# Phonon drag in p-type diamond: inferring drag parameters from Seebeck readings

A current of holes pushes acoustic phonons along with it, and these phonons carry heat. This tutorial derives the resulting Seebeck coefficient from the Peltier effect. It then works backwards from readings on diamond bars to the phonon mean free path and to the share of hole momentum that the phonons receive.

## 1. The drag term from a momentum balance

**Conventions.** The current density $J$ and the heat current density $Q$ are counted positive along the field $E$. At uniform temperature $Q=\Pi J$, which defines the Peltier coefficient $\Pi$. At zero current $E=S\,\nabla T$, where $E$ includes the gradient of the chemical potential. With these signs $S$ is positive for holes. The elementary charge is $e>0$.

**Premises.**

- The holes, of density $p$, drift at $\mu E$ in a steady state.
- A fraction $\beta$ of the momentum they lose goes to long-wave acoustic phonons.
- These phonons have one speed $s$ and lose their momentum at the rate $1/\tau_{\rm ph}$.
- Doping is low: the return of phonon momentum to the holes is left out, and $\tau_{\rm ph}$ doesn't depend on $p$.

**Step 1: phonon momentum.** The field gives each hole momentum at the rate $eE$. In a steady state the hole loses it at the same rate. The phonon momentum density $P$ therefore obeys

$$\frac{dP}{dt}=\beta p eE-\frac{P}{\tau_{\rm ph}}=0,\qquad P=\beta p eE\,\tau_{\rm ph}.$$

**Step 2: heat current.** A phonon of wave vector $\mathbf q$ has momentum $\hbar\mathbf q$, energy $\hbar s q$ and velocity $s\mathbf q/q$. Energy times velocity is $s^2\hbar\mathbf q$. Summed over all phonons, this gives $Q_g=s^2P$.

**Step 3: Peltier and Seebeck coefficients.** Dividing by $J=pe\mu E$ removes both $p$ and $E$:

$$\Pi_g=\frac{\beta s^2\tau_{\rm ph}}{\mu}.$$

At zero magnetic field the Kelvin relation $\Pi=TS$ holds. With $l_{\rm ph}=s\tau_{\rm ph}$,

$$S_g=\frac{\beta s\,l_{\rm ph}}{\mu T}.$$

This is the Herring formula.

**What other scattering does.** Let the holes have effective mass $m$ and lose momentum at the rate $\nu_a$ to the dragged phonons and $\nu_o$ to everything else. Then $\mu=e/[m(\nu_a+\nu_o)]$ and $\beta=\nu_a/(\nu_a+\nu_o)$. The ratio $\mu/\beta=e/(m\nu_a)\equiv\mu_a$ is the mobility that the dragged phonons alone would allow. Since $S_g=s\,l_{\rm ph}/(\mu_aT)$, extra impurity scattering at fixed $\nu_a$ changes $\mu$ and $\beta$ but leaves $S_g$ unchanged.

## 2. Bars of different width

One reading of $S$ cannot separate the drag from the heat carried by the holes themselves, and $S_g$ contains $\beta$ and $l_{\rm ph}$ as a product. Bars of different width $d$ remove both difficulties.

Take bars of square cross-section with rough sides. The model lets the sides add a momentum loss rate $s/(c\,d)$ for the phonons, with an assumed geometry factor $c=$ 1. Adding the rates gives the mean free path in the bar:

$$\frac1{l_d}=\frac1{l_{\rm ph}}+\frac1{c\,d},\qquad l_d=l_{\rm ph}\,\varphi,\qquad \varphi=\frac{d}{d+\lambda},\qquad \lambda=\frac{l_{\rm ph}}{c}.$$

The hole density and the hole scattering are taken to be the same in all bars of one wafer. The part $S_d$ due to the holes' own heat is then common to them. Heat currents add, so

$$S(d)=S_d+G\,\varphi(d),\qquad G=\frac{\beta s\,l_{\rm ph}}{\mu T}.$$

$G$ is the drag term of a bar so wide that its sides no longer matter. A bar of width $d=\lambda$ has half of it.

## 3. The readings

The following readings were made for this exercise and are rounded as data are. The temperature is 300 K.

| Bar | Width $d$ (µm) | $S$ (mV/K) |
|---|---|---|
| 1 | 2 | 1.30 |
| 2 | 8 | 1.72 |
| 3 | 40 | 2.22 |
| 4 | 16 | 1.98 |

Each Seebeck reading has an independent standard uncertainty $\sigma=$ 0.01 mV/K. The hole mobility reads 2000 ± 100 cm²/(V s) and the mass density 3.51 ± 0.03 g/cm³. Widths and temperature are taken as free of error. Bars 1 to 3 serve for the inversion, and bar 4 is kept for a check.

The sound speed follows from the compiled elastic constant $C_{11}=$ 1079 GPa (Ioffe Institute), also taken as free of error. For a longitudinal wave along a cube axis,

$$s=\sqrt{C_{11}/\rho}=\text{17.5}\ \text{km/s}.$$

The model gives this speed to all dragged phonons.

## 4. Inversion

Form the slopes between neighbouring widths:

$$k_1=\frac{S_2-S_1}{d_2-d_1},\qquad k_2=\frac{S_3-S_2}{d_3-d_2}.$$

Because $\varphi_2-\varphi_1=\lambda(d_2-d_1)/[(d_1+\lambda)(d_2+\lambda)]$, the model gives

$$k_1=\frac{G\lambda}{(d_1+\lambda)(d_2+\lambda)},\qquad k_2=\frac{G\lambda}{(d_2+\lambda)(d_3+\lambda)}.$$

Their ratio contains neither $G$ nor $S_d$:

$$r=\frac{k_2}{k_1}=\frac{d_1+\lambda}{d_3+\lambda}\quad\Rightarrow\quad \lambda=\frac{r\,d_3-d_1}{1-r}.$$

A positive $\lambda$ requires $d_1/d_3<r<1$. The other parameters follow in turn:

$$G=\frac{k_1(d_1+\lambda)(d_2+\lambda)}{\lambda},\qquad S_d=S_1-G\varphi_1,\qquad \beta=\frac{G\mu T}{c\,s\lambda}.$$

With the readings:

1. The slopes are $k_1=$ 0.0700 and $k_2=$ 0.0156 mV/(K µm), so $r=$ 0.223. This lies in the permitted range.
2. The fitted length is $\lambda=$ 8.92 µm.
3. The drag term is $G=$ 1.45 mV/K, and the holes' own part is $S_d=$ 1.03 mV/K.
4. The phonon share is $\beta=$ 0.556. It lies below 1, as a fraction must.
5. The phonon lifetime is $\tau_{\rm ph}=c\lambda/s=$ 0.509 ns.

The drag part of the Peltier coefficient is $\Pi_g=GT=$ 0.435 V.

## 5. How errors in the data carry through

Small changes of the parameters change the model curve by

$$\delta S=\delta S_d+\varphi\,\delta G+G\,\delta\varphi,\qquad \delta\varphi=-\varphi(1-\varphi)\frac{\delta\lambda}{\lambda}.$$

Sorting by powers of $\varphi$ gives

$$\delta S(\varphi)=\delta S_d+\left(\delta G-G\frac{\delta\lambda}{\lambda}\right)\varphi+G\frac{\delta\lambda}{\lambda}\,\varphi^2 .$$

To first order, the parameter errors are thus the coefficients of the parabola through the three points $(\varphi_i,\delta S_i)$. The linear coefficient equals $G\,\delta\ln(G/\lambda)$, and $G/\lambda$ is the combination that enters $\beta$.

Lagrange interpolation supplies the coefficients. Let $i,j,k$ be the three bars in any order and

$$D_i=(\varphi_i-\varphi_j)(\varphi_i-\varphi_k).$$

Then

$$\delta S_d=\sum_i\frac{\varphi_j\varphi_k}{D_i}\,\delta S_i,\qquad
G\frac{\delta\lambda}{\lambda}=\sum_i\frac{\delta S_i}{D_i},$$

$$G\,\delta\ln\frac G\lambda=-\sum_i\frac{\varphi_j+\varphi_k}{D_i}\,\delta S_i,\qquad
\delta G=\sum_i\frac{1-\varphi_j-\varphi_k}{D_i}\,\delta S_i .$$

The last sum is the linear plus the quadratic coefficient. For independent readings, each standard uncertainty is $\sigma$ times the root of the sum of squared weights. For example,

$$\frac{\sigma_\lambda}{\lambda}=\frac{\sigma}{G}\sqrt{\sum_i\frac1{D_i^2}}.$$

Mobility and density add their own terms to $\beta$. From $s\propto\rho^{-1/2}$ follows $\sigma_s/s=\sigma_\rho/(2\rho)$, and so

$$\left(\frac{\sigma_\beta}{\beta}\right)^2=\left(\frac{\sigma_{G/\lambda}}{G/\lambda}\right)^2+\left(\frac{\sigma_\mu}{\mu}\right)^2+\left(\frac{\sigma_\rho}{2\rho}\right)^2 .$$

The three terms are the squares of 8.7 %, 5.0 % and 0.43 %. The Seebeck readings contribute the largest part.

For $\mu_a=\mu/\beta=c\,s\lambda/(GT)$ the mobility reading cancels, and its error with it. The results at fixed $c$ are:

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $S_d$ (mV/K) | 1.034 | 0.026 |
| $G$ (mV/K) | 1.450 | 0.022 |
| $l_{\rm ph}$ (µm) | 8.92 | 0.76 |
| $\tau_{\rm ph}$ (ns) | 0.509 | 0.043 |
| $\beta$ | 0.556 | 0.056 |
| $\mu_a$ (cm²/(V s)) | 3600 | 310 |

Three consequences follow.

- **The drag term has a smaller relative uncertainty than $\beta$ and $\lambda$.** The relative uncertainty of $G$ is less than a third of that of $\lambda$. The errors of $\beta$ and $\lambda$ are negatively correlated, because their covariance is $-(\sigma^2\beta\lambda/G^2)\sum_i(\varphi_j+\varphi_k)/D_i^2$. A fitted $\lambda$ that is too large tends to come with a $\beta$ that is too small.
- **Widths must be spread in $\varphi$.** If two values of $\varphi$ approach each other, two of the $D_i$ tend to zero and the error of $\lambda$ grows without bound.
- **The geometry factor remains an assumption.** The readings fix $\lambda$ and the product $c\beta$. Another $c$ multiplies $l_{\rm ph}$ by $c$ and divides $\beta$ by it. As $\beta\le1$, the central values require $c\ge$ 0.556.

## 6. Two checks

**A fourth width.** For bar 4 the fitted curve predicts 1.965 mV/K, against the reading of 1.98 mV/K. The error of the prediction is the parabola of section 5 taken at $\varphi_4$. Combined with the error of the reading itself, it gives a standard uncertainty of 0.013 mV/K for the difference. The difference found is less than twice this value, so bar 4 is compatible with the model at that level.

The check with the fourth width is plotted as $S$ against $d$ at 300 K, with $S_d$, $G$ and $\lambda$ held at their fitted values. The curve passes through bars 1 to 3, which determined it, and bar 4 lies close to it. It rises from $S_d$ in narrow bars towards $S_d+G$ in wide ones, with half of the drag term reached at $d=\lambda=$ 8.92 µm.

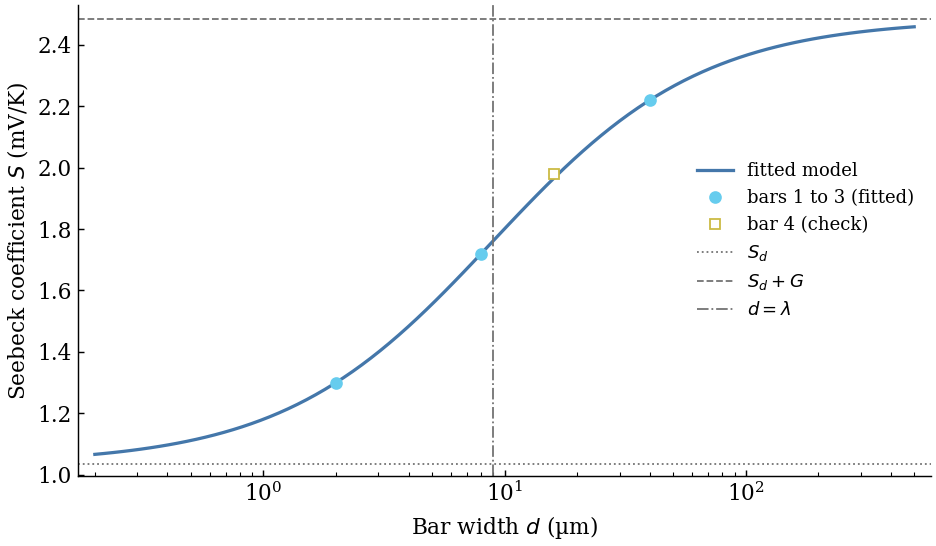

**A second hole density.** The first wafer has $p=$ 2 × 10¹⁵ cm⁻³. A second one, also made up for the exercise, has $p=$ 2 × 10¹⁴ cm⁻³. Its bars of 2 µm and 40 µm read 1.50 mV/K and 2.41 mV/K, with the same $\sigma$.

The difference between the wide and the narrow bar contains drag alone, $G(\varphi_3-\varphi_1)$. It is 0.92 mV/K in the first wafer and 0.91 mV/K in the second. Four readings enter the comparison, so its standard uncertainty is $2\sigma$, and the two values agree within it. This is what a drag term independent of $p$ requires.

The common shift belongs to $S_d$. Each hole carries the heat $E_F-E_v+\varepsilon$, where $E_F$ is the Fermi level, $E_v$ the valence band edge and $\varepsilon$ the mean kinetic energy in the current. For non-degenerate holes with effective density of states $N_v$, $E_F-E_v=k_BT\ln(N_v/p)$. With the same $\varepsilon$ in both wafers,

$$\Delta S_d=\frac{k_B}{e}\ln\frac{p_1}{p_2}=\text{0.198}\ \text{mV/K}.$$

The mean shift of the two pairs of bars is 0.195 mV/K. Its standard uncertainty is $\sigma$, and it agrees with the calculated value within that. In this model, lower doping raises the holes' own part of the Seebeck coefficient and leaves the drag part where it was.